\section*{The Pauli anomalous-moment term}

\textbf{Result.} Let a particle of charge $q$ and mass $m$ move in a prescribed real electromagnetic field, and let $a$ be a real dimensionless constant. The Dirac--Pauli equation
\begin{equation}
\Bigl(i\hbar\gamma^\mu D_\mu-mc-\frac{aq\hbar}{4mc}\,\sigma^{\mu\nu}F_{\mu\nu}\Bigr)\psi=0
\label{dp}
\end{equation}
is Lorentz covariant and gauge invariant, and it conserves the current $\bar\psi\gamma^\mu\psi$. Its last term adds to the Dirac Hamiltonian
\begin{equation}
H'=-\frac{aq\hbar}{2m}\Bigl(\beta\,\boldsymbol\Sigma\cdot\mathbf B-\frac{i}{c}\,\beta\,\boldsymbol\alpha\cdot\mathbf E\Bigr),
\label{hp}
\end{equation}
and the nonrelativistic limit has the gyromagnetic factor
\begin{equation}
g=2(1+a).
\label{g}
\end{equation}

\textbf{Conventions.} SI units are used, with $x^0=ct$, metric $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$ and $A^\mu=(\phi/c,\mathbf A)$. The covariant derivative and the field tensor are
\begin{equation}
D_\mu=\partial_\mu+\frac{iq}{\hbar}A_\mu,\qquad F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu .
\end{equation}
With $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$ this gives $F_{0i}=E_i/c$ and $F_{ij}=-\epsilon_{ijk}B_k$. The matrices are taken in the Dirac representation,
\begin{equation}
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\alpha_i=\begin{pmatrix}0&\sigma_i\\\sigma_i&0\end{pmatrix},\quad
\Sigma_i=\begin{pmatrix}\sigma_i&0\\0&\sigma_i\end{pmatrix},
\end{equation}
with $\gamma^0=\beta$, $\gamma^i=\beta\alpha_i$ and $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$. They obey $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$. Further, $\bar\psi=\psi^\dagger\gamma^0$ and $\boldsymbol\pi=-i\hbar\nabla-q\mathbf A$.

\subsection*{Problem 1. The contraction with the field tensor}

Show that
\begin{equation}
\sigma^{\mu\nu}F_{\mu\nu}=2\Bigl(\frac ic\,\boldsymbol\alpha\cdot\mathbf E-\boldsymbol\Sigma\cdot\mathbf B\Bigr).
\label{sf}
\end{equation}

\paragraph{Solution.} Different gamma matrices anticommute, so $\sigma^{\mu\nu}=i\gamma^\mu\gamma^\nu$ for $\mu\neq\nu$. The mixed components are
\begin{equation}
\sigma^{0i}=i\beta\beta\alpha_i=i\alpha_i .
\end{equation}
For the spatial components, $\beta\alpha_i=-\alpha_i\beta$ gives $\gamma^i\gamma^j=\beta\alpha_i\beta\alpha_j=-\alpha_i\alpha_j$. The product rule of the Pauli matrices gives
\begin{equation}
\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k ,
\label{aa}
\end{equation}
and therefore $\sigma^{ij}=\epsilon_{ijk}\Sigma_k$. In the contraction the pairs $(0,i)$ and $(i,0)$ contribute equally, because both tensors are antisymmetric:
\begin{equation}
\sigma^{\mu\nu}F_{\mu\nu}=2\sigma^{0i}F_{0i}+\sigma^{ij}F_{ij}
=\frac{2i}{c}\alpha_iE_i-\epsilon_{ijk}\epsilon_{ijl}\Sigma_kB_l .
\end{equation}
Since $\epsilon_{ijk}\epsilon_{ijl}=2\delta_{kl}$, this is \eqref{sf}.

\subsection*{Problem 2. Covariance and gauge invariance}

Let $x'=\Lambda x$ with $\Lambda=\exp\omega$, where $\omega_{\mu\nu}=-\omega_{\nu\mu}$. Every proper orthochronous Lorentz transformation has this form. Show that $\psi'(x')=S\psi(x)$ with
\begin{equation}
S=\exp\Bigl(-\frac i4\omega_{\alpha\beta}\sigma^{\alpha\beta}\Bigr)
\label{s}
\end{equation}
obeys \eqref{dp} in the new frame. Show also that \eqref{dp} keeps its form under
\begin{equation}
A_\mu\to A_\mu+\partial_\mu\chi,\qquad \psi\to e^{-iq\chi/\hbar}\psi .
\label{gauge}
\end{equation}

\paragraph{Solution.} The first step is the relation
\begin{equation}
S^{-1}\gamma^\mu S=\Lambda^\mu{}_\nu\gamma^\nu .
\label{sgs}
\end{equation}
From $\sigma^{\alpha\beta}=i(\gamma^\alpha\gamma^\beta-g^{\alpha\beta})$ and $[A,BC]=\{A,B\}C-B\{A,C\}$ it follows that
\begin{equation}
[\gamma^\mu,\sigma^{\alpha\beta}]=2i\bigl(g^{\mu\alpha}\gamma^\beta-g^{\mu\beta}\gamma^\alpha\bigr).
\end{equation}
With $X=-\tfrac i4\omega_{\alpha\beta}\sigma^{\alpha\beta}$ and the antisymmetry of $\omega$,
\begin{equation}
[\gamma^\mu,X]=\tfrac12\bigl(\omega^\mu{}_\beta\gamma^\beta-\omega_\alpha{}^\mu\gamma^\alpha\bigr)=\omega^\mu{}_\nu\gamma^\nu .
\end{equation}
Define $\Gamma^\mu(t)=e^{-tX}\gamma^\mu e^{tX}$. Its derivative is $e^{-tX}[\gamma^\mu,X]e^{tX}=\omega^\mu{}_\nu\Gamma^\nu(t)$, and $\Gamma^\mu(0)=\gamma^\mu$. The solution is $\Gamma^\mu(t)=(e^{t\omega})^\mu{}_\nu\gamma^\nu$, and $t=1$ gives \eqref{sgs}.

The covariant derivative transforms as a covector, $D'_\mu=(\Lambda^{-1})^\nu{}_\mu D_\nu$, and $F_{\mu\nu}$ carries one such factor for each index. Hence
\begin{equation}
S^{-1}\gamma^\mu S\,D'_\mu=\Lambda^\mu{}_\rho(\Lambda^{-1})^\nu{}_\mu\,\gamma^\rho D_\nu=\gamma^\nu D_\nu .
\end{equation}
By \eqref{sgs} the commutator $\sigma^{\mu\nu}$ transforms with two factors of $\Lambda$, so that in the same way
\begin{equation}
S^{-1}\sigma^{\mu\nu}S\,F'_{\mu\nu}=\sigma^{\mu\nu}F_{\mu\nu}.
\end{equation}
The operator of \eqref{dp} in the new frame, applied to $S\psi$, is therefore $S$ times the operator in the old frame applied to $\psi$, which vanishes. For a reflection of space, $S=\beta$ satisfies \eqref{sgs} with $\Lambda=\mathrm{diag}(1,-1,-1,-1)$, and the same argument applies.

Under \eqref{gauge} the derivative of the phase gives $-(iq/\hbar)\partial_\mu\chi$, which cancels the added part of the potential, so $D_\mu\psi\to e^{-iq\chi/\hbar}D_\mu\psi$. The tensor $F_{\mu\nu}$ is unchanged because $\partial_\mu\partial_\nu\chi$ is symmetric. Every term of \eqref{dp} acquires the same phase, and the equation keeps its form.

\subsection*{Problem 3. Conservation of the current}

Show that every solution of \eqref{dp} satisfies
\begin{equation}
\partial_\mu(\bar\psi\gamma^\mu\psi)=0 .
\label{cur}
\end{equation}

\paragraph{Solution.} Write $K=(aq\hbar/4mc)\,\sigma^{\mu\nu}F_{\mu\nu}$, so that
\begin{equation}
i\hbar\gamma^\mu D_\mu\psi=(mc+K)\psi .
\label{dir}
\end{equation}
Since $\beta$ and $\alpha_i$ are Hermitian, $\gamma^{\mu\dagger}=\gamma^0\gamma^\mu\gamma^0$. Conjugation reverses the order in the commutator and changes the sign of $i$, so
\begin{equation}
\sigma^{\mu\nu\dagger}=-\tfrac i2[\gamma^{\nu\dagger},\gamma^{\mu\dagger}]=\gamma^0\sigma^{\mu\nu}\gamma^0 .
\end{equation}
Because $a$, $q$ and $F_{\mu\nu}$ are real, $K^\dagger\gamma^0=\gamma^0K$. The Hermitian conjugate of \eqref{dir}, multiplied by $\gamma^0$ from the right, is
\begin{equation}
-i\hbar\Bigl(\partial_\mu\bar\psi-\frac{iq}{\hbar}A_\mu\bar\psi\Bigr)\gamma^\mu=\bar\psi(mc+K).
\label{adj}
\end{equation}
Multiply \eqref{dir} by $\bar\psi$ from the left and \eqref{adj} by $\psi$ from the right, and subtract. The right-hand sides are equal and cancel, the potential drops out on the left, and
\begin{equation}
i\hbar\bigl[\bar\psi\gamma^\mu\partial_\mu\psi+(\partial_\mu\bar\psi)\gamma^\mu\psi\bigr]=0
\end{equation}
remains, which is \eqref{cur}. The time component of the current is $\psi^\dagger\psi$. For solutions that vanish fast enough at infinity, its integral over space is constant.

\subsection*{Problem 4. The Hamiltonian}

Show that \eqref{dp} is equivalent to $i\hbar\,\partial_t\psi=(H_D+H')\psi$ with
\begin{equation}
H_D=c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta mc^2+q\phi
\end{equation}
and $H'$ from \eqref{hp}, and that $H'$ is Hermitian.

\paragraph{Solution.} Lowering the spatial index changes the sign of $\mathbf A$, so $-i\hbar D_i=\pi_i$. The time component is $D_0=(\partial_t+iq\phi/\hbar)/c$. Multiplication of \eqref{dp} by $c\beta$ from the left, with $\beta\gamma^i=\alpha_i$, gives
\begin{equation}
\Bigl(i\hbar\partial_t-q\phi-c\,\boldsymbol\alpha\cdot\boldsymbol\pi-\beta mc^2-\frac{aq\hbar}{4m}\beta\sigma^{\mu\nu}F_{\mu\nu}\Bigr)\psi=0 .
\end{equation}
The matrix $c\beta$ is invertible, so the two equations are equivalent. The last term identifies $H'=(aq\hbar/4m)\beta\sigma^{\mu\nu}F_{\mu\nu}$, and insertion of \eqref{sf} yields \eqref{hp}.

The product $\beta\Sigma_i$ is Hermitian because its factors are Hermitian and commute. For the electric part, $(i\beta\alpha_i)^\dagger=-i\alpha_i\beta=i\beta\alpha_i$, because these factors anticommute. Hence $H'$ is Hermitian.

\subsection*{Problem 5. The gyromagnetic factor}

Take the limit $c\to\infty$ at fixed $\phi$, $\mathbf A$, $\mathbf E$ and $\mathbf B$. Show that the upper two components obey
\begin{equation}
i\hbar\,\partial_tu=\Bigl[\frac{\boldsymbol\pi^2}{2m}+q\phi-(1+a)\frac{q\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B\Bigr]u ,
\label{pauli}
\end{equation}
and deduce \eqref{g}.

\paragraph{Solution.} Remove the rest energy and scale the lower components by writing
\begin{equation}
\psi=e^{-imc^2t/\hbar}\begin{pmatrix}u\\v/c\end{pmatrix}.
\end{equation}
The premise is that $u$, $v$ and their derivatives stay bounded in the limit. With $\mu'=aq\hbar/2m$, the upper half of the wave equation is
\begin{equation}
i\hbar\partial_tu=\boldsymbol\sigma\cdot\boldsymbol\pi\,v+q\phi\,u-\mu'\boldsymbol\sigma\cdot\mathbf B\,u+\frac{i\mu'}{c^2}\boldsymbol\sigma\cdot\mathbf E\,v ,
\end{equation}
and the lower half, divided by $c$, is
\begin{equation}
\frac1{c^2}\bigl(i\hbar\partial_t-q\phi-\mu'\boldsymbol\sigma\cdot\mathbf B\bigr)v+\frac{i\mu'}{c^2}\boldsymbol\sigma\cdot\mathbf E\,u=\boldsymbol\sigma\cdot\boldsymbol\pi\,u-2mv .
\end{equation}
In the limit the lower half becomes $v=\boldsymbol\sigma\cdot\boldsymbol\pi\,u/2m$, and the electric term leaves the upper half. What remains is
\begin{equation}
i\hbar\partial_tu=\Bigl[\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^2}{2m}+q\phi-\frac{aq\hbar}{2m}\boldsymbol\sigma\cdot\mathbf B\Bigr]u .
\end{equation}
The components of $\boldsymbol\pi$ satisfy $[\pi_i,\pi_j]=iq\hbar\,\epsilon_{ijk}B_k$, that is, $\boldsymbol\pi\times\boldsymbol\pi=iq\hbar\mathbf B$. Therefore
\begin{equation}
(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+i\boldsymbol\sigma\cdot(\boldsymbol\pi\times\boldsymbol\pi)=\boldsymbol\pi^2-q\hbar\,\boldsymbol\sigma\cdot\mathbf B .
\label{sp}
\end{equation}
Insertion of \eqref{sp} gives \eqref{pauli}. The factor $g$ is defined by the spin energy $-g(q/2m)\,\mathbf s\cdot\mathbf B$ with $\mathbf s=\hbar\boldsymbol\sigma/2$. Comparison with \eqref{pauli} gives $g=2(1+a)$.

\subsection*{Problem 6. Electron levels in a uniform field}

An electron, $q=-e$, moves in a uniform field $B>0$ along $z$, with $\mathbf E=0$ and $p_z=0$. Let $\mu_B=e\hbar/2m$ and $|a|\mu_BB<mc^2$. Show that its positive-energy levels are
\begin{equation}
E_{n,\tau}=\sqrt{m^2c^4+2ne\hbar Bc^2}+\tau a\mu_BB ,
\label{lev}
\end{equation}
where $\tau=-1$ for $n=0$ and $\tau=\pm1$ for $n=1,2,\dots$

\paragraph{Solution.} For this field \eqref{hp} becomes $H'=a\mu_BB\,W$ with $W=\beta\Sigma_z$. Both $\beta$ and $\Sigma_z$ anticommute with $\alpha_x$ and with $\alpha_y$, so $W$ commutes with these two matrices. It also commutes with $\beta$. At $p_z=0$ it therefore commutes with $H_D=c(\alpha_x\pi_x+\alpha_y\pi_y)+\beta mc^2$. Since $W^2=1$, its eigenvalues are $\tau=\pm1$, and $H'$ shifts each joint eigenstate by $\tau a\mu_BB$.

For the levels of $H_D$ define $b=(\pi_x-i\pi_y)/\sqrt{2e\hbar B}$. From $[\pi_x,\pi_y]=-ie\hbar B$ follows $[b,b^\dagger]=1$, so $b^\dagger b$ has the eigenvalues $N=0,1,2,\dots$ In the Dirac representation
\begin{equation}
\sigma_x\pi_x+\sigma_y\pi_y=\sqrt{2e\hbar B}\begin{pmatrix}0&b\\b^\dagger&0\end{pmatrix}.
\end{equation}

For $\tau=+1$ the nonzero components are upper spin up and lower spin down. With oscillator states $N=n-1$ and $N=n$ they form a closed pair, in which
\begin{equation}
H_D=\begin{pmatrix}mc^2&k_n\\k_n&-mc^2\end{pmatrix},\qquad k_n=c\sqrt{2ne\hbar B},\quad n\ge1 .
\end{equation}
For $\tau=-1$ the pair is upper spin down with $N=n$ and lower spin up with $N=n-1$, and the matrix is the same. Each pair has the eigenvalues $\pm\sqrt{m^2c^4+k_n^2}$, hence one positive level.

Two states remain, both with $N=0$ and spin down. The operator $b$ annihilates them, so they are eigenstates of $H_D$ with energies $\pm mc^2$. The positive one is an upper component with $\tau=-1$. Every eigenvalue of $H_D$ has at least the magnitude $mc^2$, so the shift $\tau a\mu_BB$ leaves the sign of each energy unchanged. Adding it to the positive levels gives \eqref{lev}.

How does the Pauli term change the levels as the field grows? The figure shows \eqref{lev} for $n=0,1,2$ at $p_z=0$, with $a=1/5$ assumed so that the splitting is visible. The single level $n=0$ falls linearly, while the levels $n=1$ and $n=2$ each split into a pair whose separation $2a\mu_BB$ is the same for both.

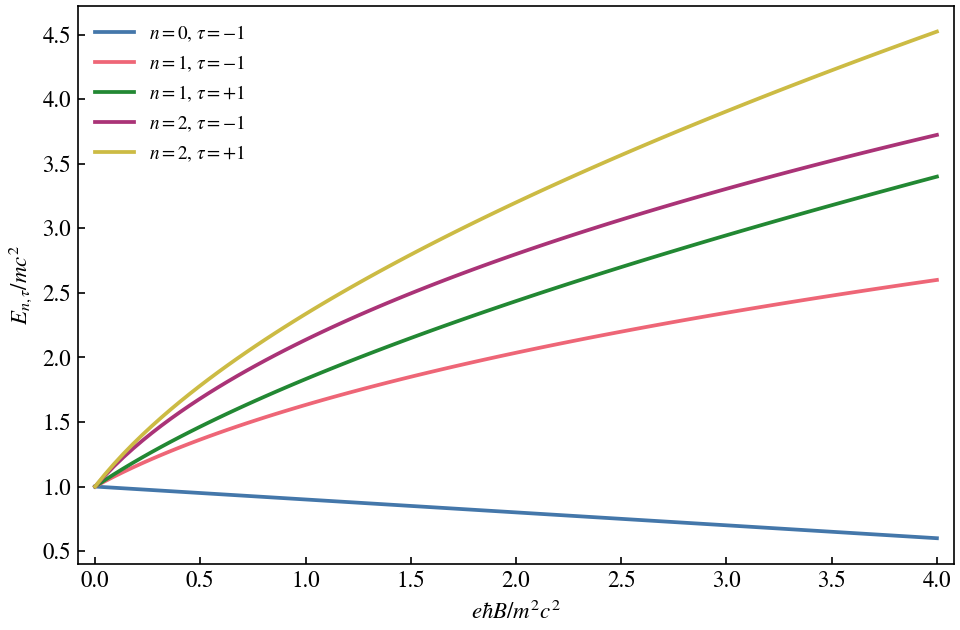

\subsection*{Problem 7. An electron in a 5 T trap}

The trap is modelled by its uniform magnetic field $B=$ 5 T, with no electric field and $p_z=0$. The anomaly is given as $a=$ 0.00116. Find $g$ and the frequencies of the transitions
\begin{align*}
\text{cyclotron: }&(0,-)\to(1,-),\\
\text{spin flip: }&(0,-)\to(1,+),\\
\text{anomaly: }&(1,-)\to(1,+),
\end{align*}
where the brackets contain $n$ and the sign of $\tau$.

\paragraph{Solution.} The given values satisfy $|a|\mu_BB<mc^2$, so \eqref{lev} applies. Let $\omega_c=eB/m$ and $x=\hbar\omega_c/mc^2$. Then $2e\hbar Bc^2=2x\,m^2c^4$, and \eqref{lev} gives for the cyclotron transition
\begin{equation}
\omega_1=\frac{mc^2}{\hbar}\bigl(\sqrt{1+2x}-1\bigr)=\frac{2\,\omega_c}{1+\sqrt{1+2x}} .
\end{equation}
The anomaly transition changes $\tau$ alone, so the square root cancels:
\begin{equation}
\omega_a=\frac{2a\mu_BB}{\hbar}=a\,\omega_c .
\end{equation}
The spin flip is the sum of the two steps, $\omega_s=\omega_1+\omega_a$. For $x\to0$ it tends to $(1+a)\omega_c=g\mu_BB/\hbar$, in agreement with \eqref{g}.

The given anomaly yields $g=$ 2.00232. With $f=\omega/2\pi$ the frequencies are:

\begin{center}
\begin{tabular}{ll}
cyclotron, $f_1$ & 139.96 GHz\\
spin flip, $f_s$ & 140.12 GHz\\
anomaly, $f_a$ & 162 MHz
\end{tabular}
\end{center}

The relativistic square root lowers $f_1$ below $\omega_c/2\pi$ by 79 Hz. The anomaly transition corresponds to an energy of 0.671 $\mu$eV. For $a=0$ the levels $(1,-)$ and $(1,+)$ coincide, so this splitting comes entirely from the Pauli term.